# Charge or spin density wave? Comments on the Chan–Heine criterion

**The statement.** In Hartree–Fock–RPA the undistorted phase becomes unstable to a charge density wave (CDW) with lattice distortion, or to a spin density wave (SDW), when

$$\text{CDW: }\ \frac{4\eta^2}{\hbar\omega}-2U+V\ \ge\ \frac1\chi ,\qquad\qquad \text{SDW: }\ V\ \ge\ \frac1\chi .$$

Equality marks the threshold. All quantities belong to the ordering vector $Q$: $\eta$ is the electron–phonon coupling, $\omega$ the phonon frequency, $U$ the direct and $V$ the screened exchange interaction, and $\chi>0$ the static susceptibility per spin.

## Comments on the symbols

**"Interband $\chi$": which states?** Take a two-band model for the setting of 1T-TiSe$_2$; its parameters are assumed, and its results are the model's. There are $N$ cells. A valence state $v_{k\sigma}$ of energy $\varepsilon_v$ is paired with the conduction state at $k+Q$, written $c_{k\sigma}$, of energy $\varepsilon_c$. Both energies are Hartree–Fock energies of the undistorted phase. Let $2Q$ be a reciprocal lattice vector, and keep the interband part of the density at $Q$ with unit matrix elements:

$$R_\sigma=\sum_k\left(c^\dagger_{k\sigma}v_{k\sigma}+v^\dagger_{k\sigma}c_{k\sigma}\right),\qquad x_\sigma=\frac{\langle R_\sigma\rangle}{N},\qquad n=x_\uparrow+x_\downarrow,\quad m=x_\uparrow-x_\downarrow .$$

A CDW has $n\neq0$, $m=0$; a collinear SDW has $m\neq0$, $n=0$. With $\Delta_k=\varepsilon_c-\varepsilon_v$ and Fermi occupations $f_v,f_c$ at a common chemical potential,

$$\chi=\frac2N\sum_k\frac{f_v-f_c}{\Delta_k}.$$

The 2 is not a spin factor: $v\to c$ and $c\to v$ both contribute to the density at $Q$. Each term is positive because the Fermi function falls with energy.

**"Phonon coupling": which normalisation?** The lattice part is

$$H_L=\hbar\omega\left(b^\dagger b+\tfrac12\right)+\frac{\eta}{\sqrt N}\,(b+b^\dagger)(R_\uparrow+R_\downarrow),\qquad u=\frac{\langle b+b^\dagger\rangle}{\sqrt N}.$$

Here $\omega$ excludes the response of the two bands; that response enters through $\chi$.

**"Direct" and "exchange": why the different factors?** The direct energy per cell is $\tfrac12Un^2$, since both spins contribute to the charge. For exchange, let $\varphi_\sigma=N^{-1}\sum_k\langle c^\dagger_{k\sigma}v_{k\sigma}\rangle$, so that $x_\sigma=2\,\mathrm{Re}\,\varphi_\sigma$. Use one screened constant $V$ for intraband and interband scattering. Exchange contractions of the intraband products $c^\dagger c\,v^\dagger v$ give $-V|\varphi_\sigma|^2$ per cell. Those of the interband products $c^\dagger v\,c^\dagger v$ and their conjugates give $-V\,\mathrm{Re}\,\varphi_\sigma^2$. Their sum is $-2V(\mathrm{Re}\,\varphi_\sigma)^2=-\tfrac12Vx_\sigma^2$. Exchange connects equal spins, so the interaction energy per cell is

$$e_{\rm int}=\tfrac12U(x_\uparrow+x_\downarrow)^2-\tfrac12V(x_\uparrow^2+x_\downarrow^2).$$

## First derivation: a mode that grows in time

**The field on one electron.** Differentiating the interaction and coupling energies with respect to $x_\sigma$ gives the coefficient of $R_\sigma$ in the mean-field Hamiltonian:

$$h_\sigma=\eta u+Un-Vx_\sigma .$$

**The electronic response.** Since $[c^\dagger v,v^\dagger c]=c^\dagger c-v^\dagger v$, the Heisenberg equation, linearised about the undistorted phase, reads

$$i\hbar\frac{d}{dt}\langle c^\dagger_{k\sigma}v_{k\sigma}\rangle=-\Delta_k\langle c^\dagger_{k\sigma}v_{k\sigma}\rangle-h_\sigma(f_v-f_c).$$

Let every disturbance grow as $e^{\gamma t}$ with real $\gamma\ge0$. Then $\langle c^\dagger v\rangle=-h_\sigma(f_v-f_c)/(\Delta_k+i\hbar\gamma)$. Adding the complex conjugate and summing over $k$ gives

$$x_\sigma=-\chi(\gamma)h_\sigma,\qquad \chi(\gamma)=\frac2N\sum_k\frac{(f_v-f_c)\Delta_k}{\Delta_k^2+\hbar^2\gamma^2}.$$

This function starts at $\chi(0)=\chi$, decreases with $\gamma$ and tends to zero.

**The lattice response.** The equations of motion of $b$ and $b^\dagger$ combine to

$$\ddot u=-\omega^2u-\frac{2\omega\eta}{\hbar}\,n .$$

**Charge mode.** Put $x_\uparrow=x_\downarrow=x$, hence $n=2x$. The two responses become

$$x=-\chi(\gamma)\left[\eta u+(2U-V)x\right],\qquad(\gamma^2+\omega^2)u=-\frac{4\omega\eta}{\hbar}x .$$

Eliminating $u$ and $x$ gives the growth equation

$$(\gamma^2+\omega^2)\left[\frac1{\chi(\gamma)}+2U-V\right]=\frac{4\omega\eta^2}{\hbar}.$$

**Why an inequality follows, and not just a threshold.** If $4\eta^2/\hbar\omega-2U+V>1/\chi$, the left side lies below the right side at $\gamma=0$. It tends to infinity with $\gamma$, so by continuity a root $\gamma>0$ exists and the distortion grows. If the inequality is reversed, the bracket is non-negative at $\gamma=0$ and increases with $\gamma$. The left side then stays above the right side, and no growing solution of this form exists. Equality gives $\gamma=0$. This is the CDW criterion.

**Where the 4 comes from.** The static lattice follows with $u=-2\eta n/\hbar\omega$. It adds $-2\eta^2n/\hbar\omega$ to the field on each spin, and $n=2x$ supplies the second factor of 2.

**Spin mode.** Put $x_\uparrow=-x_\downarrow$. Then $n=0$, so the lattice and the direct interaction drop out. What remains is $1/\chi(\gamma)=V$. Since $1/\chi(\gamma)$ rises from $1/\chi$ to infinity, a root $\gamma>0$ exists when $V>1/\chi$, and equality is the threshold. This is the SDW criterion.

## Second derivation: the sign of a free energy

**The trial state.** No equation of motion is used now. Take as trial Hamiltonian $H_0$ the undistorted bands plus $\sum_\sigma h_\sigma R_\sigma$, with real adjustable $h_\sigma$, together with an oscillator displaced by $u$. At fixed temperature and chemical potential the Bogoliubov inequality bounds the grand potential $\Omega$:

$$\Omega\le\Omega_0+\langle H-H_0\rangle_0 .$$

The distorted phase is favoured within this trial set as soon as some small $x_\sigma,u$ lower the right side.

**The cost of polarising the electrons.** To second order in $h_\sigma$, the level $\varepsilon_v$ shifts by $-h_\sigma^2/\Delta_k$ and $\varepsilon_c$ by $+h_\sigma^2/\Delta_k$. Weighted with the occupations and summed, the trial potential per cell and spin changes by

$$\delta\Omega_\sigma=-\frac{h_\sigma^2}{N}\sum_k\frac{f_v-f_c}{\Delta_k}=-\tfrac12\chi h_\sigma^2 .$$

Its derivative with respect to $h_\sigma$ is $x_\sigma=-\chi h_\sigma$. The bound contains $-\langle H_0\rangle_0$, so the auxiliary energy $h_\sigma x_\sigma$ must be subtracted:

$$-\tfrac12\chi h_\sigma^2-h_\sigma x_\sigma=+\tfrac12\chi h_\sigma^2=\frac{x_\sigma^2}{2\chi}.$$

**Why occupation changes add nothing.** Intraband averages change at order $x_\sigma^2$. Their first-order interaction energy is already contained in the Hartree–Fock bands, and the remainder is of fourth order.

**The quadratic form.** A displaced oscillator costs $\tfrac14\hbar\omega u^2$ per cell. The quadratic change of the bound per cell is therefore

$$\delta F=\sum_\sigma\frac{x_\sigma^2}{2\chi}+\tfrac12Un^2-\tfrac12V\sum_\sigma x_\sigma^2+\tfrac14\hbar\omega u^2+\eta un .$$

It is lowest in $u$ at $u=-2\eta n/\hbar\omega$, where the lattice terms sum to $-\eta^2n^2/\hbar\omega$. With $\sum_\sigma x_\sigma^2=(n^2+m^2)/2$,

$$\delta F=\frac{n^2}{4}\left[\frac1\chi+2U-V-\frac{4\eta^2}{\hbar\omega}\right]+\frac{m^2}{4}\left[\frac1\chi-V\right].$$

There is no $nm$ term, so charge and spin are tested separately. A negative first bracket favours a CDW, a negative second bracket an SDW. A vanishing bracket is the corresponding threshold, which reproduces both criteria.

## Comments on the consequences

**"Comes first": along which path?** Write $I_C=4\eta^2/\hbar\omega-2U+V$ and $I_S=V$. If $\chi$ rises continuously from a value below both thresholds, with the couplings fixed, the larger positive coupling reaches $1/\chi$ first. Since $I_C-I_S=4\eta^2/\hbar\omega-2U$, the CDW comes first if

$$\frac{4\eta^2}{\hbar\omega}>2U,$$

provided its threshold is reached.

**"No CDW without the lattice."** Setting $\eta=0$ leaves $V-2U\ge1/\chi$. For $2U>V$ the left side is negative and the right side positive, so the condition cannot hold.

**A worked case.** Assume mirrored bands $\varepsilon_c-\mu=\xi=-(\varepsilon_v-\mu)$, where $\mu$ is the chemical potential and $\xi$ is spread uniformly over $-B<\xi<B$. Then

$$\chi=\frac1B\int_0^B\frac{\tanh(\xi/2k_BT)}{\xi}\,d\xi\simeq\frac1B\ln\frac{2e^{\gamma_E}B}{\pi k_BT}\qquad(k_BT\ll B),$$

with $\gamma_E$ Euler's constant. The integral rises on cooling because the hyperbolic tangent does. A coupling $I>0$ whose threshold temperature $T_I$ satisfies $k_BT_I\ll B$ therefore has

$$k_BT_I\simeq\frac{2e^{\gamma_E}}{\pi}\,B\,e^{-B/I}.$$

The assumed parameters are $B=$ 0.5 eV, $U=$ 0.15 eV, $V=$ 0.12 eV, $\hbar\omega=$ 20 meV and $\eta=$ 40 meV.

| Quantity | CDW | SDW |
|---|---:|---:|
| Coupling $I$ (eV) | 0.140 | 0.120 |
| Threshold temperature (K) | 185 | 102 |

The lattice term is 0.320 eV, against $2U=$ 0.300 eV, so the CDW comes first on cooling. With the lattice held fixed, the charge coupling would be −0.180 eV, and the undistorted phase would have no CDW instability. The order of the two thresholds changes at $\eta=\sqrt{U\hbar\omega/2}=$ 38.7 meV. The SDW temperature in the table refers to the undistorted phase; below the CDW threshold $\chi$ would have to be recalculated in the distorted phase.

The plot below shows both threshold temperatures of the undistorted phase against $\eta$, from the formula for $k_BT_I\ll B$, with $B=$ 0.5 eV, $U=$ 0.15 eV, $V=$ 0.12 eV and $\hbar\omega=$ 20 meV held fixed. The CDW threshold rises steeply with $\eta$, while the SDW threshold stays at 102 K. They cross at $\eta=$ 38.7 meV: on cooling, the SDW comes first to the left of the crossing and the CDW to the right.

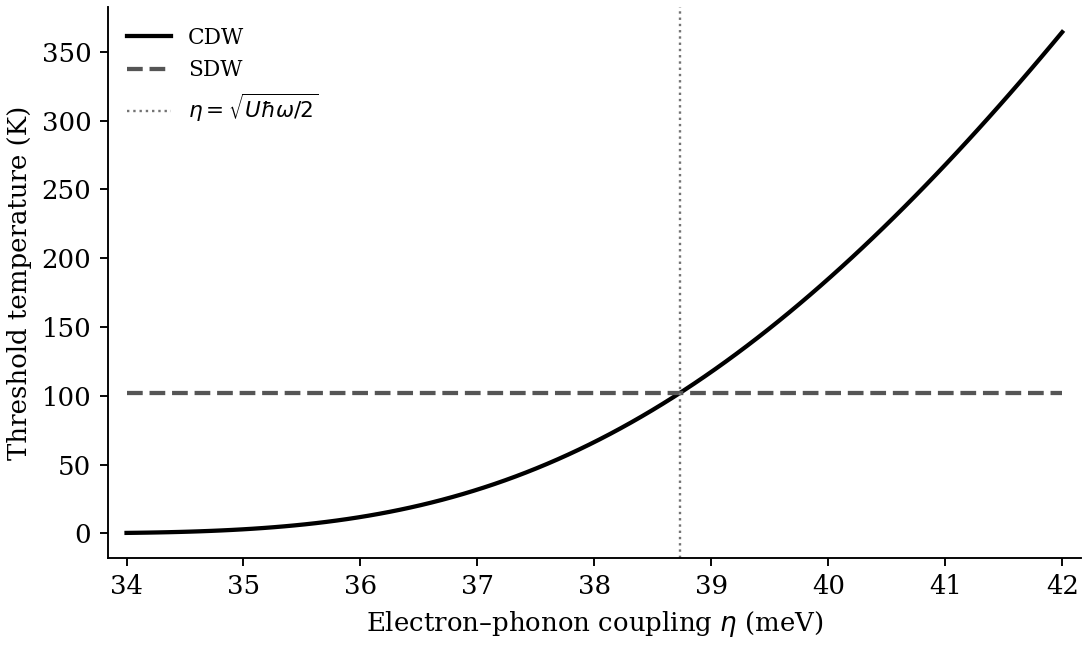

## What each route assumes

**Both routes** use the two-band model, collinear spins, one phonon mode, constant $U$ and $V$, and Hartree–Fock factorisation. The average of lattice displacement times electron density is replaced by the product of averages, so the phonon contributes no exchange term. Both test small distortions; neither excludes a discontinuous transition to a large distortion before the threshold.

**The growing-mode route** assumes linear, undamped motion about a stationary undistorted state. It does not require electrons faster than the lattice, because $\chi(\gamma)$ retains their finite response time. It uses equal exchange constants for intraband and interband scattering, so that no exchange field acts on $\mathrm{Im}\,\varphi_\sigma$ during the motion.

**The free-energy route** assumes thermal equilibrium and the stated trial states, but no law of motion. Its $\varphi_\sigma$ is real. If the two exchange constants are $V_1$ and $V_2$, their energy is $-(V_1+V_2)\varphi_\sigma^2$, and the same criterion follows with $V=(V_1+V_2)/2$.